**The question.** Tungsten grows by $\mathrm{WF_6+3H_2\to W+6HF}$ in a chamber starved of WF₆. How does the rate $R$ (atoms per area and time) respond when the hydrogen pressure, WF₆ feed, growing area or pumping speed is doubled, with the other three and the temperature fixed?

**On the square root.** Assume Langmuir equilibrium for dissociative hydrogen adsorption. Adsorption needs two empty sites and desorption two atoms, so $K_HP_{H_2}(1-\theta_H)^2=\theta_H^2$. Sparse coverage, $\theta_H\ll1$, gives $\theta_H=(K_HP_{H_2})^{1/2}$.

**On the denominator.** WF₆ equilibrates on separate sites, so hydrogen does not enter its coverage $\theta_W=x/(1+x)$, where $x=K_WP_W$. Let the slow, irreversible step join one adsorbed H and one adsorbed fluoride. Later steps are fast, and their products block no sites. Each slow event then deposits one atom:

$$R=k\theta_H\theta_W=k(K_HP_{H_2})^{1/2}\frac{K_WP_W}{1+K_WP_W}.$$

The order in WF₆ is $n=1/(1+x)$, which vanishes at saturation. The half order in hydrogen holds at any fixed $P_W$.

**On "starved".** Here $P_W$ is not fixed. For an ideal gas, well mixed up to the surface, a feed $\Phi$ (molecules per time) divides between a pump of volumetric speed $S$ and the area $A$:

$$\Phi=\frac{SP_W}{k_BT}+AR.$$

Starvation means that the conversion $X=AR/\Phi$ is a large fraction of one.

**Reasoning first.** Far below saturation, $R=cP_W$ with $c=kK_W\theta_H$, so

$$R=\frac{c\,\Phi}{Ac+S/k_BT}.$$

Surface and pump make up fractions $X$ and $1-X$ of this denominator. Hence:

- Doubling hydrogen multiplies $c$ by $\sqrt2$ but depletes WF₆, so $R$ rises by just the factor $\sqrt2/[1+(\sqrt2-1)X]$.
- Doubling the feed doubles $P_W$ and $R$.
- Doubling the area lowers $R$ by the factor $1/(1+X)$.
- Doubling the pumping speed lowers $R$ by the factor $1/(2-X)$.

**Then the calculation.** With $x_0=K_W\Phi k_BT/S$ and $D=Ack_BT/S$, the full balance is $x_0-x=Dx/(1+x)$. Its positive root is

$$x=\tfrac12\left[\sqrt{(1+D-x_0)^2+4x_0}-(1+D-x_0)\right].$$

Differentiating the rate law and the balance logarithmically and eliminating $d\ln P_W$ gives

$$d\ln R=\frac{\tfrac12(1-X)\,d\ln P_{H_2}+n\,d\ln\Phi-nX\,d\ln A-n(1-X)\,d\ln S}{1-X+nX}.$$

The four coefficients are the response exponents. Their signs persist for all $0<X<1$, and therefore for finite changes.

**With numbers.** Take $T$ = 700 K, $P_{H_2}$ = 100 Pa, $\Phi$ = 10¹⁹ s⁻¹, $A$ = 0.07 m² and $S$ = 0.1 m³/s. Assume the model parameters $k$ = 10²³ m⁻² s⁻¹, $K_H$ = 10⁻⁶ Pa⁻¹ and $K_W$ = 0.5 Pa⁻¹. The model gives $\theta_H$ = 0.010, $\theta_W$ = 0.107, $X$ = 0.751 and $R$ = 1.07 × 10²⁰ m⁻² s⁻¹.

| Doubled | Exponent | Factor on $R$, reasoned | Factor on $R$, calculated |
|---|---|---|---|
| $P_{H_2}$ | 0.135 | 1.08 | 1.08 |
| $\Phi$ | 0.971 | 2 | 1.94 |
| $A$ | −0.729 | 0.571 | 0.575 |
| $S$ | −0.242 | 0.801 | 0.808 |

**On the missing half order.** The apparent hydrogen order is 0.135, although the surface mechanism is unchanged. Since $AR<\Phi$, no increase of hydrogen can multiply $R$ by more than $1/X$ = 1.33. Raising the feed 100-fold instead brings $\theta_W$ to 0.978. The hydrogen and feed exponents become 0.499 and 0.023, approaching the saturation orders 1/2 and 0.

How much feed does it take to recover the half order? The plot shows the four response exponents against $\Phi$ at $T$ = 700 K, $P_{H_2}$ = 100 Pa, $A$ = 0.07 m² and $S$ = 0.1 m³/s, with a line at the most WF₆ the surface can consume, $Ak\theta_H$ = 7.0 × 10¹⁹ s⁻¹. Well below this feed the rate is nearly proportional to $\Phi$ and responds only weakly to hydrogen; well above it the hydrogen exponent approaches 1/2 and the other three tend to zero.

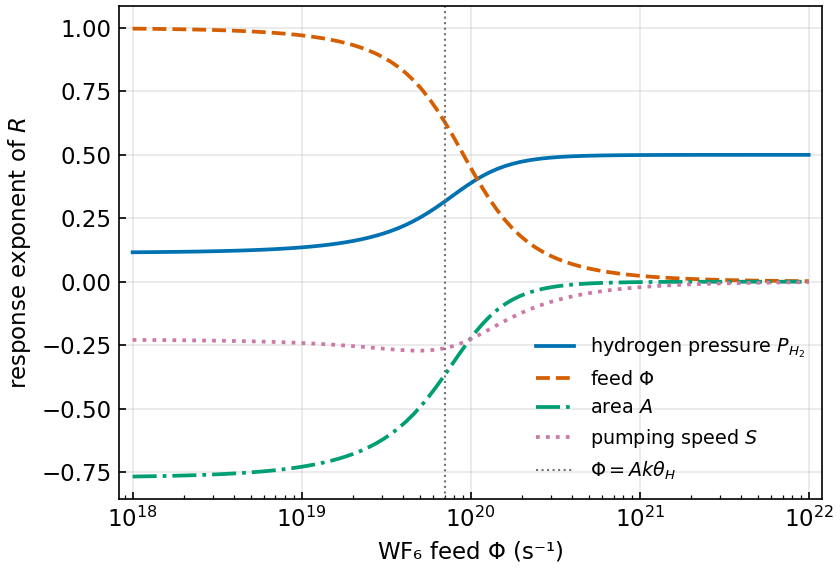

